\section*{How does cation mass alone change the LO--TO splitting of cubic ZrO$_2$?}

I have a harmonic model of a gate oxide with the fluorite structure of cubic ZrO$_2$. Its assumed parameters are a cation Born charge $Z=5.6$ in units of $e$, electronic permittivity $\varepsilon_\infty=5.5$, lattice constant 0.51 nm, and spring constant $K=100$ N/m for the cation moving against the two oxygens. The masses are $M=91.224$ amu for Zr and $m=15.999$ amu for O.

I make one change at a time and hold all other parameters fixed:
\begin{enumerate}
\item every cation gets the mass of Hf, $M'=178.49$ amu;
\item half the cations get that mass, in alternating (001) layers, with the field along [001];
\item every oxygen gets the isotope mass $m'=17.999$ amu;
\item all springs become 20\% stiffer, with the original masses.
\end{enumerate}
What happens to the total splitting $S=\sum_j(\omega_{\mathrm{LO},j}^2-\omega_{\mathrm{TO},j}^2)$, and does the static permittivity follow it?

\section*{Answer}

\textbf{The rule.} Use SI units, the unretarded zone-centre limit and a field along a symmetry-fixed principal axis $a$. Let $eZ^*_{i,ab}E_a$ be the force on ion $i$ along $b$, and $V$ the primitive-cell volume. TO modes have $E_a=0$. LO modes have zero electric displacement along $a$, so
\begin{equation}
E_a=-\frac{e}{\varepsilon_0\varepsilon_{\infty,a}V}\sum_{i,b}Z^*_{i,ab}u_{ib}.
\end{equation}
Inserting this field into the equations of motion adds to the mass-weighted dynamical matrix the term
\begin{equation}
\Delta D_{ib,i'b'}=\frac{e^2}{\varepsilon_0\varepsilon_{\infty,a}V}\,
\frac{Z^*_{i,ab}Z^*_{i',ab'}}{\sqrt{M_iM_{i'}}}.
\end{equation}
The trace of a dynamical matrix is the sum of its squared frequencies. With $j$ running over all zone-centre modes,
\begin{equation}
S=\frac{e^2}{\varepsilon_0\varepsilon_{\infty,a}V}\sum_{i,b}\frac{(Z^*_{i,ab})^2}{M_i}.
\end{equation}
The force constants have cancelled.

In fluorite the Born tensors are isotropic, and neutrality gives each oxygen the charge $-Z/2$. Hence
\begin{equation}
S=\frac{C}{\mu},\qquad C=\frac{e^2Z^2}{\varepsilon_0\varepsilon_\infty V},\qquad
\frac1\mu=\frac1M+\frac1{2m}.
\end{equation}

\textbf{Reasoning first.} The cation supplies the fraction
\begin{equation}
f=\frac{1/M}{1/M+1/(2m)}=\frac{2m}{M+2m}
\end{equation}
of $S$, here 26.0\%. The oxygens supply the rest.

\begin{enumerate}
\item A heavier cation lowers $S$. Even an infinitely heavy one removes no more than the fraction $f$. Since $M'<2M$, the Hf mass removes less than half of $f$.
\item $S$ is linear in the inverse masses. Changing half the cations therefore gives half the effect of change 1.
\item Heavier oxygen also lowers $S$, and it acts on the larger share. The mass increase is small, though: the loss is below $(1-f)(m'/m-1)$, or 9.25\%.
\item Stiffer springs raise the squared LO and TO frequencies by equal totals, so $S$ stays put.
\end{enumerate}

\textbf{Then calculation.} For changes 1 and 3,
\begin{equation}
\left.\frac{\Delta S}{S}\right|_1=-f\left(1-\frac{M}{M'}\right),\qquad
\left.\frac{\Delta S}{S}\right|_3=-(1-f)\left(1-\frac{m}{m'}\right).
\end{equation}
In change 2 the primitive cell holds two formula units. Its volume and its number of ions both double, so $1/M$ is replaced by the mean of $1/M$ and $1/M'$.

The plot below shows $\Delta S/S$ for changes 1 and 2 when the substituted mass $M'$ is varied, with $M=91.224$ amu and $m=15.999$ amu held fixed. Replacing half the cations gives half the loss at every $M'$. With all cations replaced, the loss levels off towards the fraction $f$, and at the Hf mass it is still less than half of that limit.

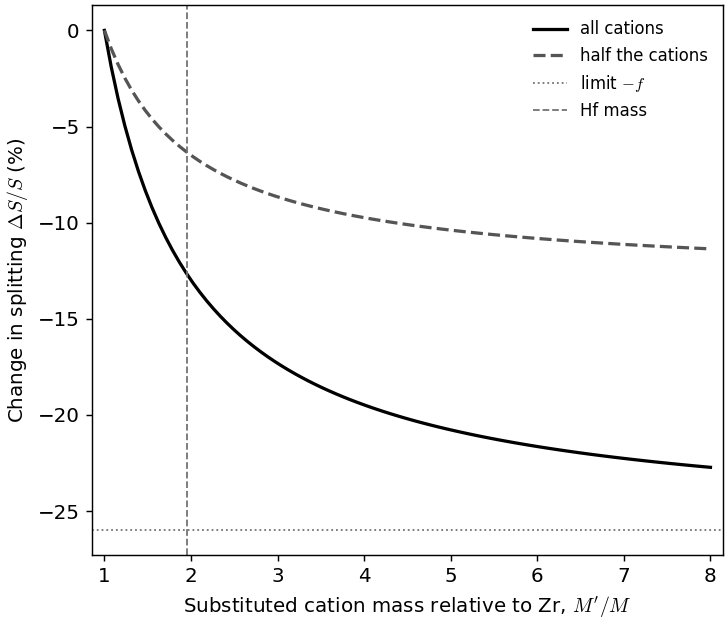

For the static permittivity, inversion about a cation in the original crystal exchanges the two oxygens. The polar displacement therefore moves them together. With $r=u_{\mathrm{cation}}-u_{\mathrm{O}}$ along the field,
\begin{equation}
\mu\ddot r=-Kr+eZE.
\end{equation}
At rest $r=eZE/K$, and the cell dipole is $eZr$, so
\begin{equation}
\varepsilon_s=\varepsilon_\infty+\frac{e^2Z^2}{\varepsilon_0VK}
=\varepsilon_\infty\left(1+\frac CK\right).
\end{equation}
No mass appears. This also covers change 2, because static equilibrium depends on forces and not on masses.

\begin{center}
\begin{tabular}{lcc}
Change & $\Delta S/S$ (\%) & $\varepsilon_s$\\
\hline
none & 0 & 32.9\\
1. all cations with Hf mass & $-12.7$ & 32.9\\
2. half the cations with Hf mass & $-6.35$ & 32.9\\
3. heavier oxygen & $-8.23$ & 32.9\\
4. stiffer springs & 0 & 28.3
\end{tabular}
\end{center}

\textbf{Splitting of squares versus frequency gap.} The original cell has one polar mode along the field, with
\begin{equation}
\omega_{\mathrm{TO}}^2=\frac K\mu,\qquad
\omega_{\mathrm{LO}}^2=\frac{K+C}\mu.
\end{equation}
As wavenumbers $\omega/(2\pi c)$, these lie at 268 and 655 cm$^{-1}$. The gap is
\begin{equation}
\omega_{\mathrm{LO}}-\omega_{\mathrm{TO}}=\frac{S}{\omega_{\mathrm{LO}}+\omega_{\mathrm{TO}}}.
\end{equation}
Change 1 scales both frequencies by $\sqrt{\mu/\mu'}$, where $\mu'$ is the value of $\mu$ with $M'$ in place of $M$. The gap shrinks by 6.56\%. Change 4 leaves $S$ alone but raises the denominator, so the gap shrinks by 3.80\%.

So the permittivity does not follow $S$: in this model, changing the masses moves $S$ and leaves $\varepsilon_s$ fixed, while stiffening the springs lowers $\varepsilon_s$ and leaves $S$ fixed.